Residual distortion of derivative superposition with source inductance

Result

Let a composite transistor have the drain current i = g₁v + g₂v² + g₃v³, and let its source reach ground through an inductance L. For two close tones near the angular frequency ω, define

y = 2ωLg₁ and K = 2g₂²/(3g₁).

With g₁, g₂ and L fixed, the real g₃ that minimises third-order intermodulation is

g₃,opt = K y²/(1 + y²),

and the effective cubic coefficient that remains has the magnitude

G_res = K y/(1 + y²).

The inductance turns part of the second-order distortion into third-order distortion with a phase of its own. A real g₃ cancels the in-phase part and leaves the quadrature part.

1. Premises and conventions

(a) Two transistors, a and b, are in parallel. Their drains are joined, their sources are joined at the top of one grounding via, and their gates receive the same signal voltage. The gate bias voltages are separate.

(b) Each signal current depends on the instantaneous gate-source signal voltage v alone and is expanded to third order:

i_a = g₁ₐv + g₂ₐv² + g₃ₐv³, and likewise for b.

Both transistors see the same v, so the currents add coefficient by coefficient:

g₁ = g₁ₐ + g₁b, g₂ = g₂ₐ + g₂b, g₃ = g₃ₐ + g₃b.

Derivative superposition means choosing g₃b so that g₃ takes a wanted value. All coefficients are real, and g₁ > 0.

(c) Gate current is neglected, so the current through the via is i. The via is a pure inductance L > 0.

(d) The signal voltage s from gate to ground is prescribed. It holds two tones, at ω₁ and ω₂, with the spacing Δ = ω₁ − ω₂ > 0 much smaller than either frequency.

(e) The drive is weak. We seek the periodic or two-tone steady state as a power series in the drive amplitude and keep the lowest order at each frequency of interest.

Phasor convention: a component at frequency α is written Re[X exp(jαt)], so |X| is its peak amplitude. An asterisk denotes the complex conjugate. Differentiation in time multiplies a phasor by jα, and the via impedance is Z(α) = jαL.

2. The circuit equation, order by order

The gate-to-ground voltage is the sum of the gate-source voltage and the voltage across the via:

s = v + L di/dt. (1)

Replace s by εs, where ε counts powers of the drive, and write

v = εp + ε²q + ε³r + …
i = εi₁ + ε²i₂ + ε³i₃ + …

Insert v into the current law. The square of v contributes p² at order ε² and 2pq at order ε³. The cube contributes p³ at order ε³. Hence

i₁ = g₁p (2)
i₂ = g₁q + g₂p² (3)
i₃ = g₁r + 2g₂pq + g₃p³ (4)

The drive s appears at first order alone, so equation (1) gives

p = s − L di₁/dt, q = −L di₂/dt, r = −L di₃/dt. (5)

The term 2g₂pq is the one to watch. It is of third order, yet it comes from the quadratic coefficient: the second-order current makes a voltage −q across the via, and so a gate-source voltage q, which the quadratic law mixes with the original tones.

3. First order: the tones at the gate-source port

Let S₁ and S₂ be the phasors of s at ω₁ and ω₂. Let A and B be the corresponding phasors of p. From (2) and (5),

A = S₁ − Z(ω₁)g₁A, so A = S₁/[1 + g₁Z(ω₁)]. (6)

In the same way B = S₂/[1 + g₁Z(ω₂)]. These phasors do not depend on g₃.

4. Second order: the gate-source voltage

Products of two components follow from

Re[X exp(jαt)] · Re[Y exp(jβt)] = ½ Re[XY exp(j(α+β)t)] + ½ Re[XY* exp(j(α−β)t)]. (7)

Apply this to p², where p = Re[A exp(jω₁t) + B exp(jω₂t)]. Two of its components are needed:

at 2ω₁: phasor A²/2
at Δ = ω₁ − ω₂: phasor AB*

The second has no factor ½ because the cross product appears twice in the square.

Now take any component of p² with frequency α and phasor P. Call the matching phasors of i₂ and q by I₂ and Q. Equations (3) and (5) read

I₂ = g₁Q + g₂P, Q = −Z(α)I₂.

Eliminating I₂ gives Q[1 + g₁Z(α)] = −g₂Z(α)P, so

Q = −g₂H(α)P, with H(α) = Z(α)/[1 + g₁Z(α)]. (8)

The two components of q that we need are therefore

at 2ω₁: −g₂H(2ω₁)A²/2
at Δ: −g₂H(Δ)AB*

5. Third order: the product at 2ω₁ − ω₂

First find the component of pq at 2ω₁ − ω₂. There are two ways to reach this frequency.

Path 1: the component of q at 2ω₁ mixes with the tone at ω₂, by the difference term of (7). It gives

½ · [−g₂H(2ω₁)A²/2] · B* = −¼ g₂H(2ω₁)A²B*.

Path 2: the component of q at Δ mixes with the tone at ω₁, by the sum term of (7), because Δ + ω₁ = 2ω₁ − ω₂. It gives

½ · [−g₂H(Δ)AB*] · A = −½ g₂H(Δ)A²B*.

The remaining components of q lie at 2ω₂, at ω₁ + ω₂ and at zero frequency. Combined with ±ω₁ or ±ω₂, none of them gives 2ω₁ − ω₂.

Next find the component of p³. The square p² has the phasor A²/2 at 2ω₁ and AB* at Δ. The same two paths give

½ · (A²/2) · B* + ½ · AB* · A = ¾A²B*.

Add the sources 2g₂pq and g₃p³ from equation (4). Their total phasor is

F = ¾g₃A²B* − ½g₂²[H(2ω₁) + 2H(Δ)]A²B*
  = ¾G A²B*, (9)

where

G = g₃ − (2g₂²/3)[H(2ω₁) + 2H(Δ)]. (10)

Thus G plays the part that g₃ would play without the via. It is the effective cubic coefficient, referred to the gate-source voltage.

The third-order current itself also acts back through the via. With I₃ for the phasor of i₃ at 2ω₁ − ω₂, equations (4) and (5) give I₃ = −g₁Z(2ω₁ − ω₂)I₃ + F, so

I₃ = ¾G A²B*/[1 + g₁Z(2ω₁ − ω₂)]. (11)

The factors outside G do not contain g₃. Minimising |I₃| over g₃ is therefore the same task as minimising |G|.

6. A check with a resistor

Equation (10) weights the difference-frequency path twice as strongly as the second-harmonic path. A resistor R in place of the inductor tests the sum of these weights, because H then has the same value at both frequencies. The circuit then has no memory and can be solved by inverting a power series.

Put a = 1 + g₁R. The circuit equation becomes

s = av + Rg₂v² + Rg₃v³.

Its inverse to third order is

v = s/a − Rg₂s²/a³ + (2R²g₂²/a⁵ − Rg₃/a⁴)s³.

Since i = (s − v)/R, the coefficient of s³ in the current is

g₃/a⁴ − 2Rg₂²/a⁵ = [g₃ − 2g₂²R/a]/a⁴. (12)

Now use (10) with Z = R at every frequency. Then H = R/a, and the bracket H + 2H equals 3R/a. This gives G = g₃ − 2g₂²R/a. The three tone factors and the output factor in (11) supply 1/a⁴. The two calculations agree.

7. Close tones

Let both tones approach ω at fixed L. Then Δ → 0, and

H(Δ) = jΔL/(1 + jΔLg₁) → 0.

The difference-frequency path drops out, while the second-harmonic path stays:

H(2ω₁) → j2ωL/(1 + j2ωLg₁) = (1/g₁) · jy/(1 + jy), with y = 2ωLg₁.

Equation (10) becomes

G = g₃ − K · jy/(1 + jy), with K = 2g₂²/(3g₁). (13)

The factor 2 in y records that the via acts here at the second harmonic. The product 2ω₂ − ω₁ has the same limit, since exchanging the tones changes Δ to −Δ and 2ω₁ to 2ω₂.

8. The best g₃ and what it leaves

Multiply numerator and denominator of the fraction in (13) by 1 − jy:

jy/(1 + jy) = jy(1 − jy)/(1 + y²) = (y² + jy)/(1 + y²). (14)

The real and imaginary parts of G are then

Re G = g₃ − K y²/(1 + y²)
Im G = −K y/(1 + y²)

and the squared magnitude is

|G|² = [g₃ − K y²/(1 + y²)]² + [K y/(1 + y²)]². (15)

The first square contains g₃ and can be made zero. The second does not contain g₃. The minimum is therefore reached at

g₃,opt = K y²/(1 + y²), (16)

with the residual

G_res = K y/(1 + y²) = (2g₂²/(3g₁)) · y/(1 + y²). (17)

This residual is irreducible in a definite sense: no real g₃ gives a smaller |G| at the same g₁, g₂ and L. If a bias change moves g₁ or g₂ as well, K and y must be evaluated again at the new bias.

9. Consequences

Aim for a positive sum. For g₂ ≠ 0, g₃,opt is positive. The auxiliary transistor must supply

g₃b = g₃,opt − g₃ₐ, (18)

so a main transistor with negative g₃ₐ has to be overcompensated.

Gain over a plain null. Setting g₃ = 0 in (13) leaves |G| = K y/√(1 + y²). Dividing (17) by this value gives

G_res/|G(g₃ = 0)| = 1/√(1 + y²). (19)

For small y the two choices approach each other, and both leave a term that tends to Ky.

Largest residual. At fixed K, the derivative of y/(1 + y²) is (1 − y²)/(1 + y²)². It changes from positive to negative at y = 1, where the residual reaches K/2 = g₂²/(3g₁). This is the maximum of the coefficient G_res. The output current has further factors that depend on y, given in (21).

The residual left by the best g₃ peaks at y = 1 and then falls, while the magnitude left by the plain null g₃ = 0 keeps rising towards K. The figure shows both magnitudes |G| in units of K, against y at fixed K. The two curves merge at small y and separate as y grows, so the gain from the best g₃ is largest where the feedback is strong.

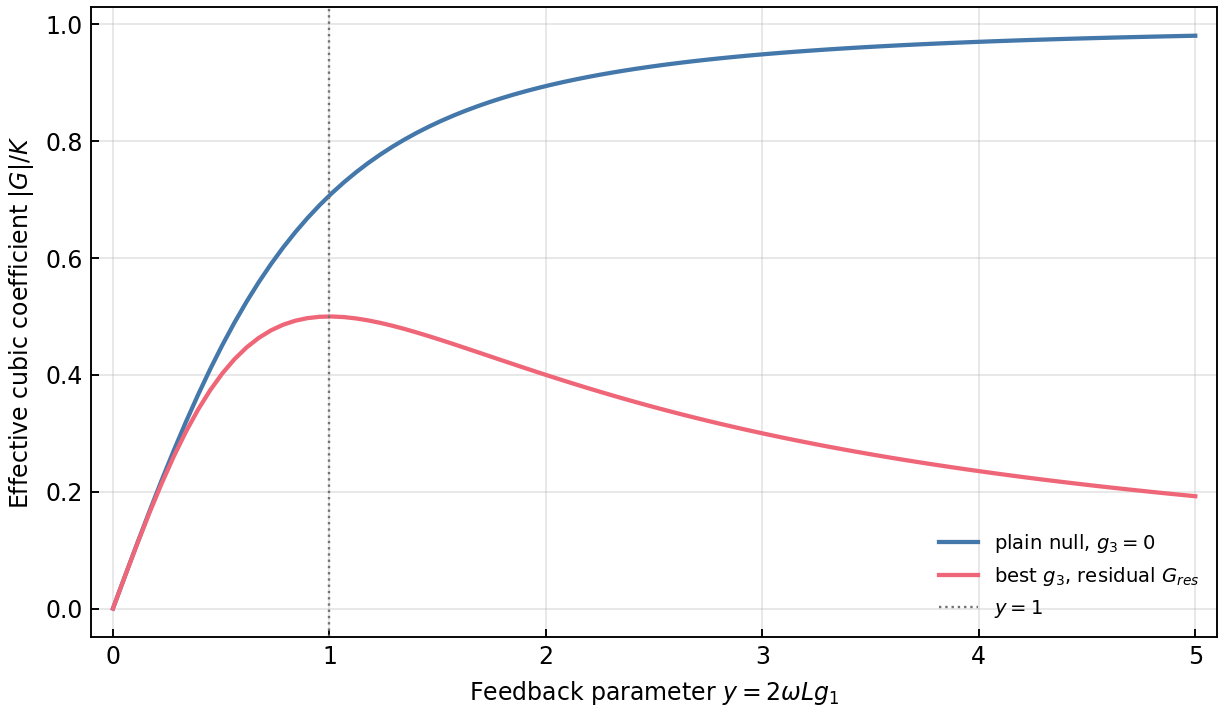

Tuning error. If g₃ misses its best value by δ, equation (15) gives

|G| = √(G_res² + δ²). (20)

An error as large as G_res itself raises |G| by the factor √2, whichever its sign.

Role of g₂. Since K is proportional to g₂², halving g₂ at fixed g₁ and L divides the residual by four. With g₂ = 0 the residual vanishes and the best g₃ is zero.

Output current. Take equal drive amplitudes S at the two tones. In the close-tone limit g₁Z(ω) = jy/2, so each factor 1 + g₁Z(ω) has the magnitude √(1 + y²/4). Equation (11) contains four such factors, three from the tones and one from the output:

|I₃| = ¾|G|S³/(1 + y²/4)². (21)

The current at each tone has the amplitude

|I₁| = g₁S/√(1 + y²/4). (22)

10. Illustration: a GaN HEMT composite transistor at 10 GHz

This is a model transistor. The via inductance and the current coefficients below are assumed, so the results describe the model and not a particular GaN device.

Given conditions
Centre frequency: 10 GHz
Tone spacing: 1 MHz
Drive amplitude per tone, gate to ground: S = 0.1 V

Assumed parameters
Via inductance: L = 20 pH
Main transistor: g₁ₐ = 0.28 A/V, g₂ₐ = 0.04 A/V², g₃ₐ = −0.05 A/V³
Auxiliary transistor: g₁b = 0.02 A/V, g₂b = 0.06 A/V²

The auxiliary coefficient g₃b is the quantity to be chosen, with the other coefficients held fixed.

Step 1. Add the coefficients:
g₁ = 0.300 A/V and g₂ = 0.100 A/V².

Step 2. Find the feedback parameter at the second harmonic:
y = 2ωLg₁ = 0.754.

Step 3. Find the scale of the converted distortion:
K = 2g₂²/(3g₁) = 0.0222 A/V³.

Step 4. Apply (16) and (18):
g₃,opt = 0.00805 A/V³
g₃b = g₃,opt − g₃ₐ = 0.0581 A/V³

Step 5. Apply (17):
G_res = 0.0107 A/V³.

Three choices of g₃b can now be compared through (15):

g₃b = 0: |G| = 0.0590 A/V³
g₃b = −g₃ₐ, so that g₃ = 0: |G| = 0.0134 A/V³
g₃b from step 4: |G| = 0.0107 A/V³

Relative to no cubic compensation, the best choice lowers the intermodulation current by 14.8 dB. Relative to the plain null g₃ = 0, it lowers it by 2.0 dB.

Step 6. Insert the drive into (21) and (22):
|I₁| = 28.1 mA at each tone
|I₃| = 6.14 × 10⁻⁶ A at each close-in intermodulation product

Their ratio is -73.2 dB.

Step 7. Check the close-tone limit. Put the tones symmetrically about the centre frequency and keep both terms of (10), with g₃ as in step 4. At 2ω₁ − ω₂ the magnitude |G| then differs from G_res by 0.017 percent. The close-tone formula therefore serves at this spacing.

For this model, the best real cubic coefficient leaves an effective cubic term of 0.0107 A/V³. Further adjustment of g₃b alone cannot reduce it.